\textbf{Student.} The light pulse on my InGaAs photodiode model has ended, and the current is decaying. TR-BDF2 has a free parameter $\gamma$. Isn't $\gamma=2-\sqrt2$ just a convenience for the matrix solver?

\textbf{Lecturer.} It also minimises the leading error coefficient for small steps. Take the linearised device and load after the pulse, $\dot y=Jy$, with constant diagonalisable $J$. With full step $h$, the trapezoidal stage reaches $t_n+\gamma h$ and BDF2 reaches $t_n+h$, where $0<\gamma<1$:
\begin{equation}
y_\gamma=y_n+\frac{\gamma h}{2}J(y_n+y_\gamma),
\end{equation}
\begin{equation}
y_{n+1}=\frac{y_\gamma-(1-\gamma)^2y_n}{\gamma(2-\gamma)}+\frac{1-\gamma}{2-\gamma}\,hJy_{n+1}.
\end{equation}
The matrices to invert are $1-ahJ$ and $1-bhJ$, with $a=\gamma/2$ and $b=(1-\gamma)/(2-\gamma)$.

\textbf{Student.} How many parameters matter? I have a pulse amplitude, a step and decay times.

\textbf{Lecturer.} Linearity removes the amplitude. For a mode with eigenvalue $\lambda$, the dimensionless groups are $z=\lambda h$ and $\gamma$. Eliminating $y_\gamma$ gives the factor per step
\begin{equation}
R(z)=\frac{1+nz}{(1-az)(1-bz)},\qquad n=1-a-b.
\end{equation}
The definitions also give $(1-a)(1-b)=\tfrac12$, that is, $ab=a+b-\tfrac12$.

\textbf{Student.} And the error?

\textbf{Lecturer.} Count it as numerical minus exact. Expand $1+nz-e^z(1-az)(1-bz)$. The terms through $z^2$ cancel, so the method is second order. The denominator of $R$ is 1 at $z=0$, so the cubic term gives
\begin{equation}
R-e^z=Kz^3+O(z^4),
\end{equation}
\begin{equation}
K=\frac13-\frac{a+b}{2}=\frac{3\gamma^2-4\gamma+2}{12(2-\gamma)}.
\end{equation}
Now $1-a$ and $1-b$ are positive with fixed product $\tfrac12$. Their sum is smallest when they are equal. That maximises $a+b$ and minimises $K$. The condition $a=b$ reads $\gamma^2-4\gamma+2=0$, whose root in range is $\gamma_*=2-\sqrt2$. The two matrices then coincide, so one factorisation serves both stages.

\textbf{Student.} So the two optima coincide because of the product constraint. How sharp is the minimum?

\textbf{Lecturer.} Its value is $K_*=1/\sqrt2-2/3$, or 0.0404, and
\begin{equation}
K-K_*=\frac{(\gamma-\gamma_*)^2}{4(2-\gamma)}.
\end{equation}
Near $\gamma_*$ the excess is $(\gamma-\gamma_*)^2/(4\sqrt2)$ to leading order. At the ends,
\begin{equation}
K\simeq\frac1{12}-\frac{\gamma}{8}\quad(\gamma\to0),\qquad
K\simeq\frac1{12}-\frac{1-\gamma}{4}\quad(\gamma\to1).
\end{equation}
Define the crossover as the point where the excess equals $K_*$. It lies at $\gamma=$ 0.0198 on one side and 0.990 on the other.

\textbf{Student.} Then I could run two trapezoidal half steps. That is also two solves with one matrix.

\textbf{Lecturer.} Their cubic coefficient is $1/48$, which is indeed smaller than $K_*$. Stiff modes decide against them. On the imaginary axis, $z=i\omega$, the order conditions give $n^2=a^2+b^2$, hence
\begin{equation}
|1-ia\omega|^2|1-ib\omega|^2-|1+in\omega|^2=a^2b^2\omega^4\ge0.
\end{equation}
So $|R|\le1$ there. The poles $1/a$ and $1/b$ are positive and $R\to0$ at infinity. The maximum principle extends the bound to the left half-plane, and the method is L-stable for every $0<\gamma<1$. Two trapezoidal half steps have a factor that tends to 1 instead.

\textbf{Student.} Show me both regimes of the step.

\textbf{Lecturer.} Let a mode decay with time $\tau$, put $x=h/\tau$ and use $\gamma_*$. For small $x$,
\begin{equation}
R-e^{-x}=-K_*x^3+\left(2\sqrt2-\frac{67}{24}\right)x^4+O(x^5).
\end{equation}
For large $x$,
\begin{equation}
R=-\frac{2(1+\sqrt2)}{x}\left[1-\frac{5+3\sqrt2}{x}+O(x^{-2})\right].
\end{equation}
The magnitudes of the leading errors cross at
\begin{equation}
x_c=\left[\frac{2(1+\sqrt2)}{K_*}\right]^{1/4},
\end{equation}
which is 3.31. Before that, at $x=1+\sqrt2$, $R$ changes sign. Its most negative value, $-(\sqrt2-1)/2$, occurs at $x=4+3\sqrt2$.

\textbf{Student.} My current could go negative?

\textbf{Lecturer.} Yes, if the step is too long. Assume a terminal decay time of 10 ps and a fast internal mode of 0.01 ps. These are model parameters, so the results belong to the model. The slow mode changes sign for steps above 24.1 ps, and its crossover is at 33.1 ps. The fast mode's crossover is at 0.0331 ps. Your step of 1 ps lies between the two crossovers.

\textbf{Student.} So what do I lose by 50 ps?

\textbf{Lecturer.} For the slow mode, $t/h$ steps accumulate a relative error
\begin{equation}
\frac{R^{t/h}}{e^{-t/\tau}}-1\simeq-K_*\frac{t}{\tau}\left(\frac h\tau\right)^2,
\end{equation}
for small $h/\tau$ and a small right-hand side. This law puts the slow mode too low by 0.202\%; the full factor gives 0.204\%. Halving the step quarters the leading error.

\textbf{Student.} And the fast mode?

\textbf{Lecturer.} One step leaves a fraction 0.0441 of its amplitude, with reversed sign. Two trapezoidal half steps leave 0.852. The smaller cubic coefficient is bought with that slow damping.

TR-BDF2 at $\gamma_*$ and two trapezoidal half steps are compared here with the exact decay, through their factors per full step as functions of $x=h/\tau$. The vertical lines mark your two modes at the step of 1 ps. At the slow mode the three curves nearly coincide, whereas at the fast mode TR-BDF2 lies just below zero and the trapezoidal factor has climbed back towards 1.

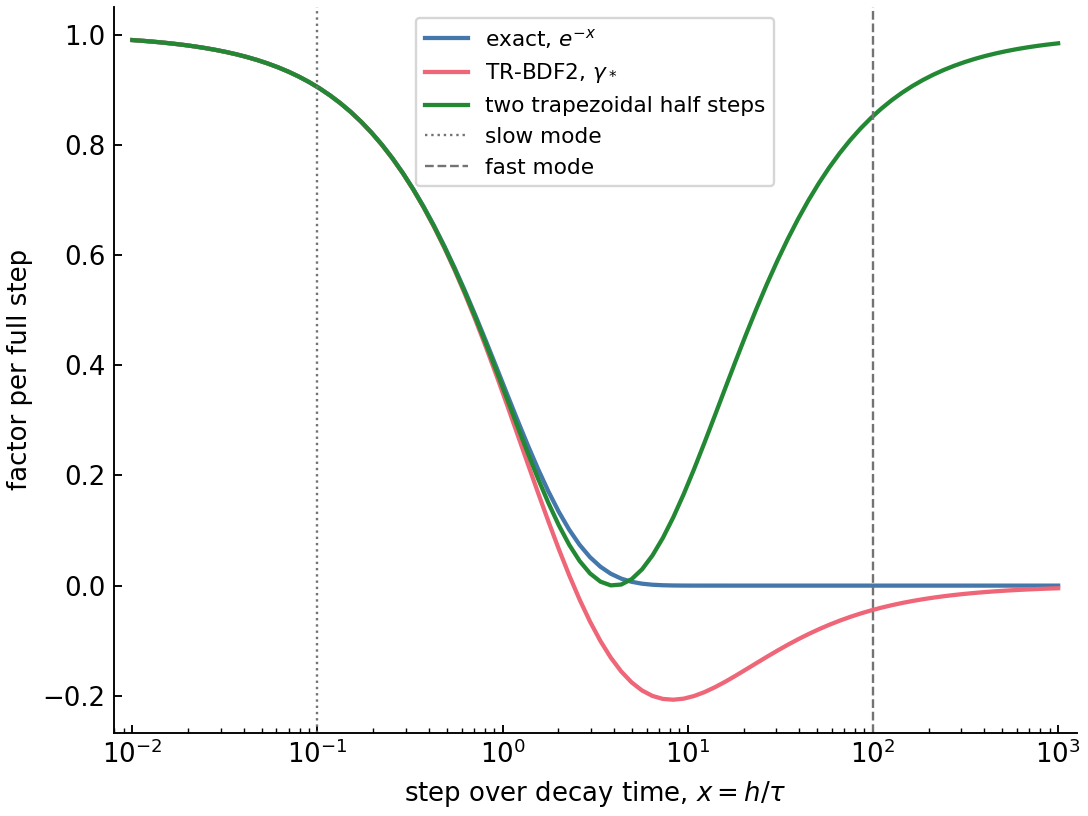

